# Inverse-square decay of a viscous virtual leak

A virtual leak is a finite store of gas inside a vacuum system that empties into the chamber through a narrow path. Let the store have volume $V$, pressure $P(t)$ and initial pressure $P_0$. If the path carries the gas load $Q=kP^2$ with constant $k$, then

$$P=\frac{P_0}{1+t/\tau},\qquad Q=\frac{kP_0^2}{(1+t/\tau)^2},\qquad \tau=\frac{V}{kP_0}. \tag{1}$$

The comments below derive each part of this statement and then follow the decay beyond the viscous range.

### 1. At "a store of gas": the premises

1. The gas is ideal, with molecular mass $m$ and a viscosity $\eta$ that does not depend on pressure. The walls hold it at one constant temperature $T$.
2. The store is rigid, its pressure is uniform, and it has one outlet. No gas enters it by leakage, permeation or desorption.
3. The outlet is a straight circular tube of radius $a$ and length $L\gg a$. The coordinate $x$ runs from the store at $x=0$ to the chamber at $x=L$.
4. The flow is a laminar continuum flow without slip at the wall. The pressure $p(x)$ is uniform over each cross-section, and its gradient is balanced by the shear stress, with inertia left out.
5. The flow is quasi-steady: at each instant the same number of molecules per second passes every cross-section.
6. From $t=0$ onward the chamber pressure $P_d$ is taken as zero.

The load, or throughput, is defined as $Q=k_BT\,\dot N$, where $k_B$ is Boltzmann's constant and $\dot N$ is the number of molecules per second moving toward the chamber. By the ideal gas law, $Q$ equals the local pressure times the local volume flow. Its unit is Pa m³/s, and premise 5 makes it independent of $x$.

### 2. At "$Q=kP^2$": why the pressure enters twice

Let $u(r)$ be the axial velocity at distance $r$ from the axis. The force balance of premise 4 reads

$$\frac{\eta}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{dp}{dx}.$$

Integrate twice in $r$. A finite velocity on the axis removes the logarithmic solution, and $u(a)=0$ fixes the remaining constant:

$$u=-\frac{a^2-r^2}{4\eta}\frac{dp}{dx},\qquad \int_0^a 2\pi r\,u\,dr=-\frac{\pi a^4}{8\eta}\frac{dp}{dx}.$$

This volume flow changes along the tube, because the gas expands as its pressure drops. The quantity that stays constant is its product with $p$:

$$Q=-\frac{\pi a^4}{8\eta}\,p\,\frac{dp}{dx}=-\frac{\pi a^4}{16\eta}\frac{d(p^2)}{dx}. \tag{2}$$

Thus $p^2$ is linear in $x$. Integration from $p(0)=P$ to $p(L)=P_d$ gives

$$Q=k\,(P^2-P_d^2),\qquad k=\frac{\pi a^4}{16\eta L}. \tag{3}$$

With premise 6 this becomes

$$Q=kP^2,\qquad p(x)=P\sqrt{1-x/L}. \tag{4}$$

One factor of $P$ comes from the gradient that drives the gas, and the other from the density of the gas that is driven. The conductance $Q/P=kP$ therefore falls as the store empties.

### 3. At "$k$": a scratch need not be round

Replace premise 3 by a path whose cross-section varies along $x$. Take as the premise that each slice carries the volume flow $-(K/\eta)\,dp/dx$, where $K(x)$ is set by the shape of the slice and does not depend on pressure. Then $Q/K=-(2\eta)^{-1}d(p^2)/dx$, and integration along the path again gives $Q=k(P^2-P_d^2)$, now with

$$\frac1k=2\eta\int_0^L\frac{dx}{K(x)}.$$

The round tube is the case $K=\pi a^4/8$. The shape changes the value of $k$ and leaves the power of $P$ unchanged, so the time dependence derived next holds for any such path.

### 4. At "$P_0/(1+t/\tau)$": the integration

The store holds $N=PV/(k_BT)$ molecules and loses $Q/(k_BT)$ of them per second. Since $V$ and $T$ are constant, both can be taken out of the time derivative:

$$V\frac{dP}{dt}=-Q=-kP^2. \tag{5}$$

Division by $-VP^2$ turns the left side into the derivative of $1/P$:

$$\frac{d}{dt}\frac1P=\frac kV,\qquad\text{so}\qquad \frac1P=\frac1{P_0}+\frac{kt}{V}.$$

Taking the reciprocal and writing $\tau=V/(kP_0)$ gives the pressure in (1). Substitution into $Q=kP^2$ gives the load. The total gas delivered is

$$\int_0^\infty Q\,dt=kP_0^2\,\tau=P_0V,$$

which is the initial content of the store.

The time $\tau$ is the initial content divided by the initial load. At $t=\tau$ the pressure has fallen to one half and the load to one quarter. The pressure reaches $P_0/2^n$ at $t=(2^n-1)\tau$, so each halving takes twice as long as the one before. Because $\tau$ contains $P_0$, it characterises the path and the filling together.

### 5. At "inverse square": where time is counted from

Use $kP_0\tau=V$ to remove $P_0$ from the numerators of (1):

$$P=\frac{V}{k\,(t+\tau)},\qquad Q=\frac{V^2}{k\,(t+\tau)^2}. \tag{6}$$

The load is an inverse square of the time counted from $-\tau$. Against the time counted from zero, its logarithmic slope is

$$\frac{d\ln Q}{d\ln t}=-\frac{2t}{t+\tau},$$

which starts at zero, equals $-1$ at $t=\tau$ and tends to $-2$. Three consequences follow while the premises hold.

**The late load forgets the filling.** For $t\gg\tau$, equation (6) tends to $V^2/(kt^2)$, which does not contain $P_0$. It has $k$ in the denominator, so of two paths that are both in this stage, the one with the smaller $k$ gives the larger load. That path has kept more of its gas.

**The load reveals the content.** By (6), $Q^{-1/2}$ is a straight line in $t$ with slope $\sqrt k/V$ and intercept $1/(\sqrt k\,P_0)$. The product of slope and intercept is $1/(P_0V)$. If $P_0$ is known, the line determines both $k$ and $V$.

**Each waiting time has a worst path.** With $w=t/\tau=kP_0t/V$, the load is $Q=(P_0V/t)\,w/(1+w)^2$. Since $(1+w)^2-4w=(1-w)^2\ge0$,

$$Q\le\frac{P_0V}{4t}.$$

Equality holds for the path whose $\tau$ equals the waiting time $t$.

### 6. At the premises: three ratios that measure them

**Storage in the tube.** On the profile (4) the tube holds the amount $\pi a^2\int_0^L p\,dx=\tfrac23\pi a^2LP$. The rate of change of this amount is the difference between the throughputs at the two ends, whereas the rate of change of $PV$ is the throughput itself, apart from sign. The ratio of the two rates is

$$\delta=\frac{2\pi a^2L}{3V},$$

and premise 5 is taken to mean $\delta\ll1$.

**Back pressure.** Let a pump of constant speed $S$ hold the chamber at $P_d=Q/S$. Equation (3) gives $Q\le kP^2$, so $P_d/P\le kP_0/S$. Dropping $P_d$ from (3) therefore changes $Q$ by at most the fraction $(kP_0/S)^2$ of $kP^2$.

**Inertia.** Define $c^2=k_BT/m$, so that the density is $\rho=p/c^2$. The mean velocity $\bar u=Q/(\pi a^2p)$ varies as $1/p$, which gives $\rho\bar u\,d\bar u/dx=-(\bar u/c)^2\,dp/dx$. The ratio of this inertial term to the pressure gradient has the magnitude $(\bar u/c)^2$. On the profile (4),

$$\left(\frac{\bar u}{c}\right)^2=\frac{\varepsilon^2}{1-x/L},\qquad \varepsilon=\frac{a^2P}{16\eta Lc}.$$

For $\varepsilon<1$ the ratio exceeds one over the last fraction $\varepsilon^2$ of the length. Leaving out inertia is taken to mean $\varepsilon\ll1$. Since $\varepsilon$ is proportional to $P$, this condition is met throughout the decay if it is met at the start.

### 7. At "viscous": the decay uses up its own premise

With the mean molecular speed $\bar v=\sqrt{8k_BT/(\pi m)}$, adopt the viscosity-based mean free path $\lambda=\pi\eta\bar v/(4p)$. Define the Knudsen number with the tube diameter and the pressure in the store:

$$\mathrm{Kn}=\frac{\lambda(P)}{2a}=\frac{\pi\eta\bar v}{8aP}.$$

For $\mathrm{Kn}<1$, the local mean free path on the profile (4) exceeds the diameter over the last fraction $\mathrm{Kn}^2$ of the length. The continuum premise is taken to mean $\mathrm{Kn}\ll1$. By (1), however, $\mathrm{Kn}$ grows in proportion to $1+t/\tau$, so this premise holds for a finite time.

In the opposite limit, $\mathrm{Kn}\gg1$, the molecules collide with the wall instead of with one another. For a long tube with diffusely reflecting walls, Knudsen's law gives

$$Q=CP,\qquad C=\frac{2\pi a^3\bar v}{3L}. \tag{7}$$

The conductance $C$ is constant, and the balance $V\,dP/dt=-CP$ gives an exponential decay with the time constant $\tau_m=V/C$.

To join the two limits, take as a further premise the additive law

$$Q=kP^2+CP=kP\,(P+P_c), \tag{8}$$

which tends to (4) at high pressure and to (7) at low pressure. The results on the crossover that follow belong to this model. Its two terms are equal at

$$P_c=\frac Ck=\frac{32\,\eta\bar v}{3a},\qquad\text{and}\qquad \frac{\tau_m}{\tau}=\frac{P_0}{P_c}. \tag{9}$$

The crossover pressure depends on the radius and the gas, and contains neither $L$ nor $V$. At $P=P_c$ the Knudsen number is $3\pi/256$, or 0.0368. In this model the linear term thus catches up with the quadratic one while the mean free path in the store is still shorter than the diameter.

### 8. At the end of the power law: how the exponential takes over

Insert (8) into $V\,dP/dt=-Q$ and divide by $-VP^2$ as before. With $k/V=1/(P_c\tau_m)$ the result is linear in $1/P$:

$$\frac{d}{dt}\frac1P=\frac1{\tau_m}\left(\frac1P+\frac1{P_c}\right).$$

The bracket therefore grows as $e^{t/\tau_m}$ from its initial value $1/P_0+1/P_c$. Solving for $P$ gives

$$P=\frac{P_c}{e^s-1},\qquad s=\frac{t+t_0}{\tau_m},\qquad t_0=\tau_m\ln\left(1+\frac{P_c}{P_0}\right). \tag{10}$$

Substitution into (8) gives the load:

$$Q=\frac{CP_c\,e^s}{(e^s-1)^2}=\frac{CP_c}{4\sinh^2(s/2)}. \tag{11}$$

Since $P_c\tau_m=V/k$ and $CP_c\tau_m^2=V^2/k$, both results can be written as the power laws (6) times a correction factor:

$$P=\frac{V}{k\,(t+t_0)}\cdot\frac{s}{e^s-1},\qquad Q=\frac{V^2}{k\,(t+t_0)^2}\left[\frac{s/2}{\sinh(s/2)}\right]^2. \tag{12}$$

As $C\to0$ at fixed $t$, the offset $t_0$ tends to $\tau$ and $s$ tends to zero, so (6) is recovered. A stage with $Q\approx V^2/(kt^2)$ needs $\tau\ll t\ll\tau_m$, which by (9) requires $P_0\gg P_c$.

**The load keeps its power law longer than the pressure.** For small $s$ the pressure factor in (12) is $1-s/2+\dots$, whereas the load factor is $1-s^2/12+\dots$. The first-order correction to the pressure is the constant $-P_c/2$, and a constant drops out of $Q=-V\,dP/dt$. For $P_0>P_c$ the store reaches $P_c$ at $s=\ln2$, that is, at

$$t_c=\tau_m\ln\frac{2P_0}{P_0+P_c}.$$

There the pressure factor is $\ln2$, or 0.693, and the load factor is $2(\ln2)^2$, or 0.961.

**The ratio of the two loads falls steadily.** The model load (12) divided by the viscous load (6) is $[(t+\tau)/(t+t_0)]^2$ times the load factor. The inequality $\ln(1+y)<y$ for $y>0$ gives $t_0<\tau$, so the first factor decreases with time. The load factor decreases as well, because $\sinh y/y$ increases with $y$. Over any interval the ratio therefore lies between its values at the two ends.

**The exponential is approached gradually.** Differentiating the logarithm of (11) gives the decay rate

$$-\frac{d\ln Q}{dt}=\frac{\coth(s/2)}{\tau_m}=\frac1{\tau_m}\left(1+\frac{2P}{P_c}\right). \tag{13}$$

At the crossover this rate is still three times its final value $1/\tau_m$. The decay becomes a single exponential in the limit $P\ll P_c$, where $e^s\gg1$ and (10) reduces to

$$P\approx\frac{P_0P_c}{P_0+P_c}\,e^{-t/\tau_m},\qquad Q\approx CP.$$

The amplitude of this tail is less than $P_c$, however large the initial pressure was.

### 9. At the double O-ring: a numerical illustration

Nitrogen, with a molecular mass of 28 amu, is trapped at 100 kPa and 300 K between two O-rings. The outer seal is taken as tight, and a scratch across the inner seal connects the space to the chamber. The model has these assumed parameters:

- a trapped volume of 1 cm³;
- a scratch represented by a round tube of radius 10 µm and length 3 mm;
- a gas viscosity of 1.8 × 10⁻⁵ Pa s;
- a pumping speed at the chamber of 0.1 m³/s.

All values below are results of this model.

At the start, $\mathrm{Kn}$ is 0.00337, $\varepsilon$ is 0.0388, $\delta$ is 6.28 × 10⁻⁷ and $kP_0/S$ is 3.64 × 10⁻⁸. Each is below one tenth.

Equation (3) gives $k$ = 3.64 × 10⁻¹⁴ m³/(Pa s). The viscous law (1) then starts from a load of 3.64 × 10⁻⁴ Pa m³/s, with $\tau$ = 275 s. Equation (7) gives $C$ = 3.33 × 10⁻¹⁰ m³/s and $\tau_m$ = 3010 s. The crossover pressure is $P_c$ = 9.14 kPa, and the time offset is $t_0$ = 263 s.

| Instant | $t$ (s) | $P$ from (1), Pa | $P$ from (10), Pa | $Q$ from (1), Pa m³/s | $Q$ from (11), Pa m³/s |
|---|---|---|---|---|---|
| Start | 0 | 1.00 × 10⁵ | 1.00 × 10⁵ | 3.64 × 10⁻⁴ | 3.97 × 10⁻⁴ |
| $\tau$ | 275 | 50000 | 4.67 × 10⁴ | 9.09 × 10⁻⁵ | 9.47 × 10⁻⁵ |
| $t_c$ | 1820 | 1.31 × 10⁴ | 9140 | 6.26 × 10⁻⁶ | 6.08 × 10⁻⁶ |
| $2\tau_m$ | 6010 | 4370 | 1290 | 6.95 × 10⁻⁷ | 4.91 × 10⁻⁷ |
| $5\tau_m$ | 1.50 × 10⁴ | 1800 | 56.8 | 1.17 × 10⁻⁷ | 1.90 × 10⁻⁸ |

Between the start and $t_c$, the load (11) falls by a factor of 65.3. Its ratio to the inverse-square load (1) goes from 1.09 to 0.972. Since this ratio falls steadily, it stays within one tenth of unity over the whole interval. The pressures separate sooner: at $t_c$, equation (1) gives 1.43 times the pressure from (10). At that moment the leak holds the chamber at $Q/S$ = 6.08 × 10⁻⁵ Pa.

At $5\tau_m$ the decay rate (13) is 1.01 times $1/\tau_m$, and the inverse-square law gives 6.17 times the load (11). The leak then holds the chamber at 1.90 × 10⁻⁷ Pa, and the time for each further tenfold drop approaches $\tau_m\ln10$ = 6920 s.

The time $t$ runs along a logarithmic axis in the plot of the load through this scratch, for nitrogen at 300 K with $P_0$ = 100 kPa and $V$ = 1 cm³. The model load (11) stays within one tenth of the viscous law (1) through the bend near $\tau$ = 275 s and up to the crossover at $t_c$ = 1820 s. It then falls increasingly below the inverse square and approaches, from above, the exponential tail with the time constant $\tau_m$ = 3010 s.

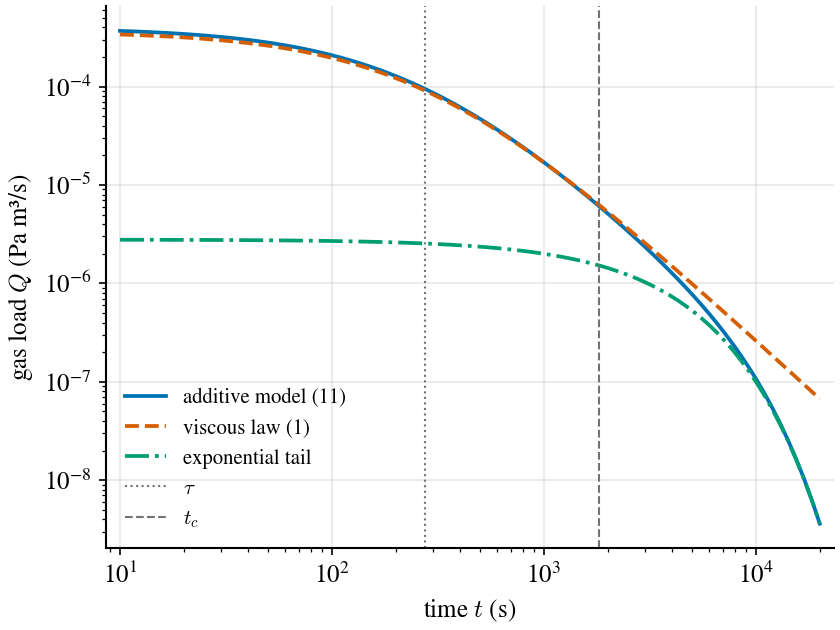

